# Deflection function and classical differential cross section

**Premises.** Two structureless particles of masses $m_1$ and $m_2$ obey Newton's equations and interact through a central potential $V(r)$. The potential is twice continuously differentiable for $r>0$ and tends to zero at infinity; a potential step is treated as a limit in comment 9. The centre-of-mass energy $E$ is positive. Projectiles arrive in a parallel beam of uniform flux, and each meets a single target. All angles refer to the centre-of-mass frame.

**The statement annotated.** A particle with impact parameter $b$ is deflected through the signed angle

$$\chi(b,E)=\pi-2b\int_{r_0}^{\infty}\frac{dr}{r^2\sqrt{1-b^2/r^2-V(r)/E}},\tag{1}$$

where $r_0$ is the outermost turning point. The cross section per unit solid angle at the scattering angle $\theta$ is

$$\frac{d\sigma}{d\Omega}=\sum_i\frac{b_i}{\sin\theta\,\left|d\chi/db\right|_{b_i}},\tag{2}$$

summed over all $b_i$ with $\cos\chi(b_i,E)=\cos\theta$. The comments derive both formulas, step by step, together with their further conditions.

### 1. Beside "a particle": two bodies become one, in a plane

Divide each particle's equation of motion by its mass and subtract. The separation $\mathbf r=\mathbf r_1-\mathbf r_2$ then obeys

$$\mu\ddot{\mathbf r}=-V'(r)\,\hat{\mathbf r},\qquad \mu=\frac{m_1m_2}{m_1+m_2}.$$

The force is parallel to $\mathbf r$, so $\mathbf L=\mu\,\mathbf r\times\dot{\mathbf r}$ is constant. For $\mathbf L\neq0$ the vector $\mathbf r$ stays in the plane perpendicular to $\mathbf L$.

Call this the $xz$ plane, and let the particle come in along the line $x=b>0$, moving towards $+z$ with speed $v=\sqrt{2E/\mu}$. Write $x=r\sin\psi$ and $z=r\cos\psi$, so that $\psi$ starts at $\pi$. The conserved quantity $r^2\dot\psi=z\dot x-x\dot z$ has the incoming value $-vb$. Inserting this in $E=\tfrac12\mu(\dot r^2+r^2\dot\psi^2)+V$ gives

$$\dot\psi=-\frac{vb}{r^2},\qquad \dot r^2=v^2F(r),\qquad F(r)=1-\frac{b^2}{r^2}-\frac{V(r)}{E}.\tag{3}$$

### 2. Beside "outermost": which zero, and of what kind

Far away $F$ tends to 1. The incoming particle moves inward as long as $F>0$, so the first zero it meets is the largest one, $r_0$. The radial equation of motion is

$$\mu\ddot r=\frac{2Eb^2}{r^3}-V'(r)=E\,F'(r).$$

Since $F$ is positive just outside $r_0$, its slope there cannot be negative. Three cases remain.

- **$F'(r_0)>0$.** The acceleration at $r_0$ points outward and the particle returns. Near $r_0$ the factor $F^{-1/2}$ behaves as $(r-r_0)^{-1/2}$, which is integrable. Any allowed region at smaller $r$ is never visited.
- **$F'(r_0)=0$.** Taylor's theorem bounds $F$ by a constant times $(r-r_0)^2$. The travel time $\int dr/(v\sqrt F)$ diverges, and the particle spirals towards the circle $r=r_0$. This is orbiting.
- **$F$ has no zero.** The particle moves on towards the centre and has no turning point.

Equation (1) belongs to the first case. We assume that this case holds for every $b>0$ apart from isolated values, which occupy no area in the beam.

### 3. Beside "π minus twice the integral"

Dividing the two rates in (3) removes the time:

$$\left|\frac{d\psi}{dr}\right|=\frac{b}{r^2\sqrt{F(r)}}.$$

The right side is the same function of $r$ on the way in and on the way out, and $\psi$ decreases throughout. Each half of the orbit therefore lowers $\psi$ by the same amount,

$$\Phi=b\int_{r_0}^{\infty}\frac{dr}{r^2\sqrt{F(r)}}.\tag{4}$$

The integral converges at infinity because the integrand falls as $r^{-2}$. The final polar angle of the position is $\pi-2\Phi$.

A deflection, however, is a change in the direction of the velocity. On the way out the transverse velocity $vb/r$ tends to zero while $\dot r$ tends to $v$, so the velocity becomes parallel to $\mathbf r$. Its final components are $v_x=v\sin\chi$ and $v_z=v\cos\chi$ with $\chi=\pi-2\Phi$, which is (1).

For any constant $\nu>0$, differentiation confirms the antiderivative

$$\int\frac{b\,dr}{r^2\sqrt{\nu^2-b^2/r^2}}=\arccos\frac{b}{\nu r}+\text{constant}.\tag{5}$$

A free particle has $\nu=1$ and $r_0=b$, hence $\Phi=\pi/2$ and $\chi=0$. The $\pi$ in (1) is thus the angle that an undeflected line subtends at the centre.

### 4. Beside "signed angle": the force fixes the sign

Define the local index $n(r)=\sqrt{1-V(r)/E}$. By energy conservation it is the ratio of the local speed to $v$. If $\gamma$ is the acute angle between the velocity and the radial line, conservation of angular momentum reads

$$r\,n(r)\sin\gamma=b.\tag{6}$$

Now introduce

$$\rho=r\,n(r),\qquad g=\frac{r\,n'}{n}=-\frac{rV'}{2(E-V)},$$

and suppose $g>-1$ for all $r\ge r_0$. Then $d\rho/\rho=(1+g)\,dr/r$, so $\rho$ increases with $r$ and can serve as the variable of integration. Because $F=(\rho^2-b^2)/r^2$, the turning point is $\rho=b$, and (4) becomes

$$\Phi=\int_b^\infty\frac{b\,d\rho}{(1+g)\,\rho\sqrt{\rho^2-b^2}}=\int_0^{\pi/2}\frac{dt}{1+g}.$$

The last step uses $\rho=b/\cos t$, for which $d\rho/\rho=\tan t\,dt$ and $\sqrt{\rho^2-b^2}=b\tan t$. Writing $\pi=2\int_0^{\pi/2}dt$ gives

$$\chi=2\int_0^{\pi/2}\frac{g}{1+g}\,dt.\tag{7}$$

So $\chi$ is $\pi$ times an average of $g/(1+g)$ along the orbit. A force that is repulsive along the whole orbit has $V'<0$, hence $g>0$ and $\chi>0$. A force that is attractive along the whole orbit gives $\chi<0$.

### 5. Beside "cos χ = cos θ": two different angles

The scattering angle $\theta$ lies between $0$ and $\pi$ and is defined by the final velocity through $v_z=v\cos\theta$. The deflection $\chi$ also records the side on which the particle leaves and the number of turns it has made. Since $\Phi>0$, we have $\chi<\pi$, but (1) sets no lower bound. For $0<\theta<\pi$ the deflections that reach the same cone of directions are therefore

$$\chi=\pm\theta-2\pi k,\qquad k=0,1,2,\dots$$

Each solution $b_i$ defines one branch. A particle with $\sin\chi<0$ leaves on the opposite side of the beam axis, with its azimuth shifted by $\pi$. A uniform beam fills all azimuths equally, so this shift leaves the count unchanged.

### 6. Beside "cross section": counting particles

Let $J$ be the number of projectiles per unit area and time. The differential cross section is defined so that $J\,(d\sigma/d\Omega)\,d\Omega$ is the rate at which one target sends particles into the solid angle $d\Omega$.

Take $0<\theta<\pi$, and assume that $\chi$ is continuously differentiable with $d\chi/db\neq0$ at each $b_i$. The inverse function theorem then makes each $b_i$ a differentiable function of $\theta$. The particles that cross the ring between $b_i$ and $b_i+db_i$ do so at the rate $2\pi J\,b_i\,|db_i|$, and they leave into the band $d\Omega=2\pi\sin\theta\,|d\theta|$. Different rings contain different particles, so their rates add:

$$\frac{d\sigma}{d\Omega}\,2\pi\sin\theta\,|d\theta|=\sum_i2\pi b_i\,|db_i|.$$

Differentiating $\cos\theta=\cos\chi$ gives $\sin\theta\,d\theta=\sin\chi\,d\chi$. Since $|\sin\chi|=\sin\theta$, it follows that $|d\theta|=|d\chi|$, and division yields (2). An equivalent form is

$$\frac{d\sigma}{d\Omega}=\frac12\sum_i\left|\frac{d(b_i^2)}{d\cos\theta}\right|.\tag{8}$$

### 7. Beside the denominator: where it vanishes

Suppose $\chi$ has an extremum at $b_r>0$, with second derivative $\chi''\neq0$ and with $0<\theta_r<\pi$. To leading order $|\theta-\theta_r|=\tfrac12|\chi''|(b-b_r)^2$, so $|d\chi/db|=\sqrt{2|\chi''|\,|\theta-\theta_r|}$. On one side of $\theta_r$ two branches contribute, and together they give the leading term

$$\frac{d\sigma}{d\Omega}\simeq\frac{2b_r}{\sin\theta_r\sqrt{2|\chi''|\,|\theta-\theta_r|}}.$$

This is a rainbow. If instead $\chi$ passes with nonzero slope through a multiple of $\pi$ at some $b>0$, then (2) grows as $1/\sin\theta$, which is a glory. Both singularities are integrable with the weight $\sin\theta\,d\theta$, so each carries a finite rate of particles.

### 8. The total cross section: when it is finite

The total cross section is the rate of deflected particles divided by $J$. It is therefore an area in the incoming beam,

$$\sigma=2\pi\int_{\theta(b)\neq0}b\,db.\tag{9}$$

**Finite range.** Let $V=0$ for $r>a$. For $b>a$ the outermost turning point is $r_0=b$, the integral (4) is that of a free particle, and $\chi=0$. Hence $\sigma\le\pi a^2$.

**A monotonic tail.** Let $V'\neq0$ beyond some radius, and let $rV'\to0$ at infinity. Then $g$ keeps one sign at large $r$ and tends to zero. Choose $R$ so that $V<E$ and $0<|g|<1/2$ for all $r\ge R$. There $\rho$ increases without bound, so every $b>\rho(R)$ has its turning point beyond $R$. Along such an orbit $g/(1+g)$ has one sign and a modulus between 0 and 1, and (7) gives $0<|\chi|<\pi$. All these particles are deflected, and (9) diverges. The argument covers an exponential tail as well as an inverse power.

As $b\to\infty$ the turning point recedes to infinity, and (7) gives $\chi\to0$. The cross section for scattering through more than any fixed positive angle is therefore finite: the divergence comes from the forward direction. Among potentials of these two classes, $\sigma$ is finite if and only if the range is finite.

### 9. The square well: integrating across a step

Take $V=-V_0$ for $r<a$ and $V=0$ for $r>a$, with $V_0>0$. The index of comment 4 is 1 outside and has the constant value

$$n=\sqrt{1+V_0/E}>1$$

inside. To meet the smoothness premise, let $V$ rise monotonically from $-V_0$ to zero in a layer $a-w<r<a$, and then let $w\to0$. For fixed $b<a$ and small enough $w$, the layer has $F\ge1-b^2/(a-w)^2>0$. The integrand of (4) is bounded there, so the layer's contribution vanishes with $w$. The rays with $a-w<b<a$ occupy an area below $2\pi aw$, which vanishes too.

For $b<a$ the turning point is $r_0=b/n$. Split (4) at $r=a$, and apply (5) with $\nu=n$ inside and $\nu=1$ outside:

$$\Phi=\arccos\frac{b}{na}+\left(\frac{\pi}{2}-\arccos\frac ba\right).$$

With $\arccos u=\pi/2-\arcsin u$, equation (1) becomes

$$\chi=-2\left(\arcsin\frac ba-\arcsin\frac{b}{na}\right),\qquad b<a.\tag{10}$$

For $a<b<na$ the function $F$ has two zeros, $b/n$ inside the well and $b$ outside it. The outermost one is $b$, so the particle passes by with $\chi=0$ and never enters the allowed shell $b/n<r<a$. For $b\ge na$ the turning point is again $b$, and $\chi=0$.

### 10. The square well as a refracting sphere

Let $\alpha$ and $\beta$ be the angles between the path and the normal just outside and just inside the surface. Equation (6) at $r=a$ gives

$$\sin\alpha=n\sin\beta=\frac ba,$$

which is Snell's law. Inside there is no force, so the path is a chord. The chord and the two radii to its ends form an isosceles triangle, so the particle meets the surface again at the angle $\beta$ and leaves at $\alpha$. Each crossing turns it through $\alpha-\beta$ in the same sense. Hence $\chi=-2(\alpha-\beta)$, in agreement with (10).

Since $0\le\alpha-\beta<\pi/2$, the scattering angle is $\theta=-\chi$. Its slope is

$$\frac{d\theta}{db}=\frac{2}{\sqrt{a^2-b^2}}-\frac{2}{\sqrt{n^2a^2-b^2}}>0.\tag{11}$$

There is thus a single branch, with no rainbow and no glory. As $b$ rises from 0 to $a$, the angle rises from 0 to

$$\theta_{\max}=\pi-2\arcsin\frac1n=2\arccos\frac1n.$$

### 11. The cross section of the square well: solving for $b$

Abbreviate $c=\cos(\theta/2)$ and $s=\sin(\theta/2)$. With $\beta=\alpha-\theta/2$, Snell's law reads $\sin\alpha=n(c\sin\alpha-s\cos\alpha)$, so that $\tan\alpha=ns/(nc-1)$. Using $\sin^2\alpha=\tan^2\alpha/(1+\tan^2\alpha)$ and $s^2+c^2=1$, we obtain

$$b^2=\frac{a^2n^2(1-c^2)}{D},\qquad D=1+n^2-2nc.\tag{12}$$

The derivative needed in (8) follows from

$$\frac{d}{dc}\,\frac{1-c^2}{D}=\frac{-2cD+2n(1-c^2)}{D^2}=-\frac{2(nc-1)(n-c)}{D^2}.$$

Both $nc-1$ and $n-c$ are positive for $\theta<\theta_{\max}$. From $\cos\theta=2c^2-1$ we have $d\cos\theta=4c\,dc$, and (8) gives

$$\frac{d\sigma}{d\Omega}=\frac{a^2n^2}{4\cos(\theta/2)}\,\frac{\left[n\cos(\theta/2)-1\right]\left[n-\cos(\theta/2)\right]}{\left[1+n^2-2n\cos(\theta/2)\right]^2}\tag{13}$$

for $\theta<\theta_{\max}$. At larger angles the sum in (2) is empty and the cross section is zero.

Three consequences follow. At $\theta_{\max}$ expression (13) vanishes, because the slope (11) diverges at grazing incidence. In the forward direction $b$ and $\sin\theta$ vanish together, and (13) tends to the finite value $a^2n^2/[4(n-1)^2]$. Finally, by (8) the integral of (13) over all directions up to $\theta$ is $\pi b^2(\theta)$. At $c=1/n$ equation (12) gives $b=a$, so

$$\sigma=\pi a^2,$$

whatever the depth and the energy. The fraction of the deflected particles that is scattered through less than $\theta$ is $P(\theta)=b^2(\theta)/a^2$.

### 12. One collision in numbers

Consider a model of a sputtered silicon atom, of mass 28 amu and kinetic energy 0.2 eV, that meets an atom of argon process gas, of mass 40 amu, at rest. The interaction is taken to be a square well with an assumed depth of 0.1 eV and an assumed radius of 0.4 nm. The results belong to this model, not to the real pair of atoms.

The relative speed is the projectile's speed, so $E$ is $m_2/(m_1+m_2)$ times the projectile's kinetic energy, or 0.118 eV. The index is then 1.360, and the largest scattering angle is 85.3°.

Follow the ray with $b=a/2$. It arrives at $\alpha$ = 30.0° and is refracted to $\beta$ = 21.6°, so (10) gives $\chi$ = -16.9°. The slope (11) is 1.82 rad/nm, and $\sin\theta$ is 0.290. Equation (2) turns these into 0.379 nm²/sr. The closed form (13) at the same angle gives 0.379 nm²/sr.

Equations (12) and (13) give the distribution over angle:

| $\theta$ (degrees) | $b$ (nm) | $d\sigma/d\Omega$ (nm²/sr) | $P(\theta)$ |
|---|---|---|---|
| 0 | 0 | 0.571 | 0 |
| 10 | 0.127 | 0.489 | 0.100 |
| 20 | 0.228 | 0.327 | 0.326 |
| 40 | 0.343 | 0.107 | 0.737 |
| 70 | 0.396 | 0.0144 | 0.979 |

Half of the deflected particles have $b<a/\sqrt2$. By (10) they leave within 27.4° of the forward direction, which is less than half of $\theta_{\max}$. Numerical integration of (13) over all directions gives 0.503 nm², equal to the geometric area $\pi a^2$ = 0.503 nm².

The differential cross section (13) is plotted against $\theta$ for the projectile energy of 0.2 eV and for half and twice that energy, with the same masses, $V_0$ = 0.1 eV and $a$ = 0.4 nm. Each curve falls from a finite forward value to zero at its own $\theta_{\max}$, which is marked for 0.2 eV. A faster projectile has an index closer to 1, so its forward peak is higher and narrower, while the integral over all directions remains $\pi a^2$.

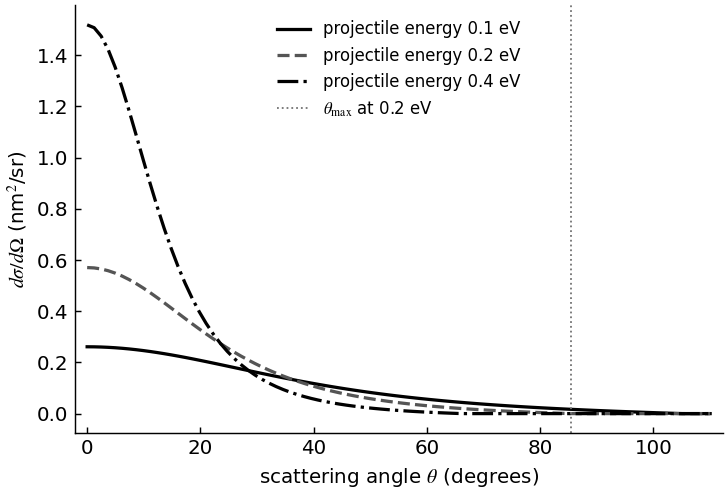

